# Radiation-pressure bistability in a silicon zipper cavity

## Model and conventions

A zipper cavity consists of two parallel photonic-crystal beams that share an optical mode. Stored light changes the gap between them, and the gap retunes the resonance. We keep one optical mode and one linear mechanical mode, treat both classically without noise, and take radiation pressure as the sole cause of frequency shifts. Frequencies in formulas are angular.

Let $x$ be the reduction of the gap and $\omega_c-Gx$ the optical resonance. A laser supplies power $P$ at fixed frequency $\omega$. The detuning $\Delta=\omega-\omega_c$ is set through $\omega_c$ and is negative on the red side. The energy decay rate $\kappa=\kappa_i+\kappa_e$ is the sum of intrinsic loss and input coupling. The mechanical mode has mass $m$, frequency $\Omega$, stiffness $k=m\Omega^2$ and damping rate $\Gamma>0$. With photon number $n=|a|^2$,

$$\dot a=\left[i(\Delta+Gx)-\frac{\kappa}{2}\right]a+\sqrt{\frac{\kappa_eP}{\hbar\omega}},\qquad m(\ddot x+\Gamma\dot x+\Omega^2x)=\hbar Gn .$$

At rest $x=\hbar Gn/k$. Introducing the zero-point amplitude $x_0=\sqrt{\hbar/2m\Omega}$ and the coupling $g_0=Gx_0$, the static shift is $Gx=Kn$ with $K=\hbar G^2/k=2g_0^2/\Omega$. The steady state therefore obeys

$$n\left[(\Delta+Kn)^2+\frac{\kappa^2}{4}\right]=\frac{\kappa_eP}{\hbar\omega}.$$

## Dimensional analysis

Measuring shift and detuning in half-linewidths gives

$$y=\frac{2Kn}{\kappa},\qquad d=-\frac{2\Delta}{\kappa},\qquad p=\frac{8K\kappa_eP}{\hbar\omega\kappa^3},$$

$$p=y\left[1+(y-d)^2\right].\tag{1}$$

Two groups, $d$ and $p$, control the statics. The ratios $\Omega/\kappa$ and $\Gamma/\kappa$ enter the dynamics, and $K/\kappa$ converts $y$ into a photon count.

## The critical point

Equation (1) has three roots for some drive if $p(y)$ has turning points, or folds, at positive $y$. Setting $\partial p/\partial y=3y^2-4dy+1+d^2$ to zero gives

$$y_\pm=\frac{2d\pm\sqrt{d^2-3}}{3}.$$

These are real, distinct and positive if and only if $d>\sqrt3$, that is, $\Delta<-\sqrt3\kappa/2$. They merge at $y_c=2/\sqrt3$, where $p_c=8/(3\sqrt3)$. In physical units the critical point is

$$\boxed{\Delta_c=-\frac{\sqrt3}{2}\kappa,\qquad n_c=\frac{\kappa\Omega}{2\sqrt3\,g_0^2},\qquad P_c=\frac{\hbar\omega\kappa^3\Omega}{6\sqrt3\,g_0^2\kappa_e}.}$$

The substitution $z=y-2d/3$ removes the quadratic term of (1):

$$p=z^3-\frac{d^2-3}{3}z+\frac{2d(d^2+9)}{27}.\tag{2}$$

Inserting $z=\mp\sqrt{d^2-3}/3$ gives the drives at which the lower branch ends ($p_\uparrow$) and the upper branch ends ($p_\downarrow$):

$$p_{\uparrow,\downarrow}=\frac{2}{27}\left[d(d^2+9)\pm(d^2-3)^{3/2}\right].\tag{3}$$

Three roots exist for $p_\downarrow<p<p_\uparrow$. Along either fold the drive grows with $d$ at the rate $2y(d-y)$, which is positive because $y_\pm<d$. Hence $P_c$ is the lower bound on the power for bistability at any detuning.

## Weak and strong drive

For $p\to0$ at fixed $d$, iterating (1) gives a Lorentzian and its first correction:

$$y=\frac{p}{1+d^2}+\frac{2d\,p^2}{(1+d^2)^3}+O(p^3).$$

The correction is positive on the red side, where the shift pulls the resonance toward the laser. At $d=0$ it vanishes, leaving $y\simeq p-p^3$.

For $p\to\infty$, iterating (2) gives

$$y=p^{1/3}+\frac{2d}{3}+\frac{d^2-3}{9\,p^{1/3}}+O(p^{-2/3}).$$

In this limit $y\gg|d|$, and the photon number grows as the cube root of power. The two leading laws cross at $p=(1+d^2)^{3/2}$.

## Small, critical and large detuning

**Small detuning.** Let $y_0$ solve $y_0+y_0^3=p$. Differentiating (1) gives $y\simeq y_0+2y_0^2d/(1+3y_0^2)$, a single-valued response linear in $d$.

**Critical detuning.** At $d=\sqrt3$, equation (2) becomes $p-p_c=(y-y_c)^3$. Since $y_c^3=p_c$,

$$\frac{n}{n_c}=1+\left(\frac{P}{P_c}-1\right)^{1/3},$$

with the real cube root. A relative power excess of 0.01 raises the photon number by the fraction 0.215.

**Just beyond it.** For $d=\sqrt3+\epsilon$, equation (3) gives the window width

$$p_\uparrow-p_\downarrow=\frac{4}{27}\left[\epsilon(2\sqrt3+\epsilon)\right]^{3/2}=\frac{4}{27}(2\sqrt3\,\epsilon)^{3/2}\left[1+\frac{\sqrt3}{4}\epsilon+O(\epsilon^2)\right].$$

The growth crosses over from $\epsilon^{3/2}$ to $\epsilon^3$ at $\epsilon=2\sqrt3$.

**Large detuning.** At fixed drive and $|d|\to\infty$, equation (1) gives $y\simeq(p/d^2)(1-1/d^2)$. On the red side, expanding (3) gives

$$p_\uparrow=\frac{4d^3}{27}+\frac d3+O(d^{-1}),\qquad p_\downarrow=d-\frac{1}{4d}+O(d^{-3}).$$

The lower branch thus ends at a power cubic in detuning, while the upper branch begins at a power linear in it.

At which drives and detunings does the cavity have three steady states? The plot shows the two folds of equation (3) against $d$, with their leading large-detuning laws: three roots exist between $p_\downarrow$ and $p_\uparrow$, in a window that opens from a cusp at $d=\sqrt3$, $p=p_c$. The fold $p_\downarrow$ soon follows the linear law $d$, while $p_\uparrow$ approaches the cubic law $4d^3/27$ more slowly, from above.

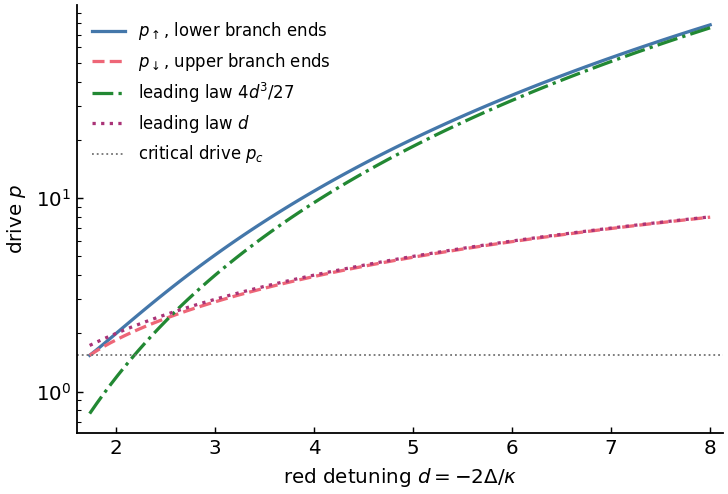

## Which roots are stable

Write $\bar\Delta=\Delta+Kn=\kappa(y-d)/2$. Perturb the steady amplitude by the factor $1+u+iv$ and the shift $Gx$ by $X$. To first order,

$$\dot u=-\frac\kappa2u-\bar\Delta v,\qquad \dot v=\bar\Delta u-\frac\kappa2v+X,\qquad \ddot X+\Gamma\dot X+\Omega^2X=2\Omega^2Knu .$$

With $A=\kappa^2/4+\bar\Delta^2$ and $B=2\Omega^2Kn\bar\Delta$, solutions proportional to $e^{st}$ satisfy

$$(s^2+\Gamma s+\Omega^2)(s^2+\kappa s+A)+B=0 .$$

The constant term equals $(\Omega^2\kappa^2/4)\,\partial p/\partial y$. It is negative on the middle branch, which therefore has a positive real root $s$ and is unstable. On the outer branches all coefficients are positive, and the Routh–Hurwitz criterion reduces to

$$H=\Gamma\kappa\left[(A-\Omega^2)^2+(\Gamma+\kappa)(\Gamma A+\kappa\Omega^2)\right]-(\Gamma+\kappa)^2B>0 .$$

This holds whenever $y\le d$, because then $B\le0$. The lower branch is therefore stable, and so is the upper branch for $p_\downarrow<p\le d$.

The ratio $p_\uparrow/d$ increases with $d$ and reaches 1 at $d=2$. For $\sqrt3<d\le2$ the whole window is consequently bistable, whatever $\Omega/\kappa$ and $\Gamma/\kappa$ are. At large $d$ the guaranteed interval narrows as $1/(4d)$, and the sign of $H$ decides the rest.

## Design scaling

Define the optical quality factor $Q=\omega/\kappa$, the coupling length $L=\omega/G$ and the coupling fraction $\eta=\kappa_e/\kappa$. The critical displacement, photon number and power become

$$x_c=\frac{L}{\sqrt3\,Q},\qquad n_c=\frac{kL^2}{\sqrt3\,\hbar\omega Q},\qquad P_c=\frac{kL^2\omega}{3\sqrt3\,\eta Q^2}.$$

At fixed stiffness, $P_c$ contains neither the mass nor $\hbar$.

For fixed intrinsic loss, put $r=\kappa_e/\kappa_i$. Then

$$P_c=P_0\frac{(1+r)^3}{r},\qquad P_0=\frac{\omega k\kappa_i^2}{3\sqrt3\,G^2}.$$

Weak coupling gives $P_c\simeq(P_0/r)(1+3r)$, and strong coupling gives $P_c\simeq P_0r^2(1+3/r)$. The leading laws cross at $r=1$. The minimum, $27P_0/4$, lies at $r=1/2$.

## Fluctuation scales

Two crossovers compare the critical point with the fluctuations that the model omits. First, $n_c$ falls to one photon at $Q_1=kL^2/(\sqrt3\hbar\omega)$, equivalently at $g_0^2=\kappa\Omega/(2\sqrt3)$.

Second, the undriven, weakly damped oscillator in equilibrium at temperature $T$ has

$$x_{\rm rms}^2=x_0^2\coth(\theta/2),\qquad \theta=\frac{\hbar\Omega}{k_BT}.$$

This tends to $(k_BT/k)(1+\theta^2/12)$ for small $\theta$ and to $x_0^2(1+2e^{-\theta})$ for large $\theta$, with the leading terms crossing at $\theta=2$. The spread $x_{\rm rms}$ equals $x_c$ at $Q_T=L/(\sqrt3\,x_{\rm rms})$.

## Numbers for a model zipper

Take two uniform, unstressed Euler–Bernoulli beams along [100], clamped at both ends and loaded at midspan. Their assumed length $\ell$, in-plane width $w$ and thickness $t$ are 20 µm, 500 nm and 220 nm. The compiled silicon constants $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give Young's modulus

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},$$

or 130 GPa. A force $F$ deflects each beam by $F\ell^3/(16Etw^3)$. The gap changes by twice that, so $k=8Etw^3/\ell^3$, or 3.58 N/m.

We further assume a mass of 10⁻¹⁵ kg, a wavelength of 1550 nm, $G/2\pi$ = 50 GHz/nm, $\kappa_i/2\pi$ = 10 GHz, $\kappa_e/2\pi$ = 10 GHz and $\Omega/\Gamma$ = 1000. The results belong to this model.

| Quantity | Value |
|---|---|
| $\Omega/2\pi$ | 9.52 MHz |
| $g_0/2\pi$ | 1.48 MHz |
| $Q$ | 9670 |
| $\Delta_c/2\pi$ | −17.3 GHz |
| $n_c$ | 2.49 × 10⁴ |
| $x_c$ | 0.231 nm |
| $P_c$ | 0.268 mW |

Equation (3), with $P=P_c\,p/p_c$, gives the three-valued windows:

| $d$ | $\Delta/2\pi$ (GHz) | $P_\downarrow$ (mW) | $P_\uparrow$ (mW) |
|---|---|---|---|
| 2 | −20 | 0.322 | 0.348 |
| 3 | −30 | 0.506 | 0.884 |
| 6 | −60 | 1.04 | 5.92 |

At $d=3$ the upper branch is guaranteed stable up to 0.521 mW. It loses stability at 0.540 mW, where $H$ changes sign, inside the three-valued window.

At 300 K the spread $x_{\rm rms}$ is 0.0340 nm, a fraction 0.147 of $x_c$. The crossovers are $Q_T$ = 6.56 × 10⁴ and $Q_1$ = 2.41 × 10⁸, both above the model's $Q$. Raising $Q$ at fixed $\eta$ lowers the critical power as $Q^{-2}$, and in this model $x_c$ shrinks to the thermal spread before $n_c$ falls to one photon.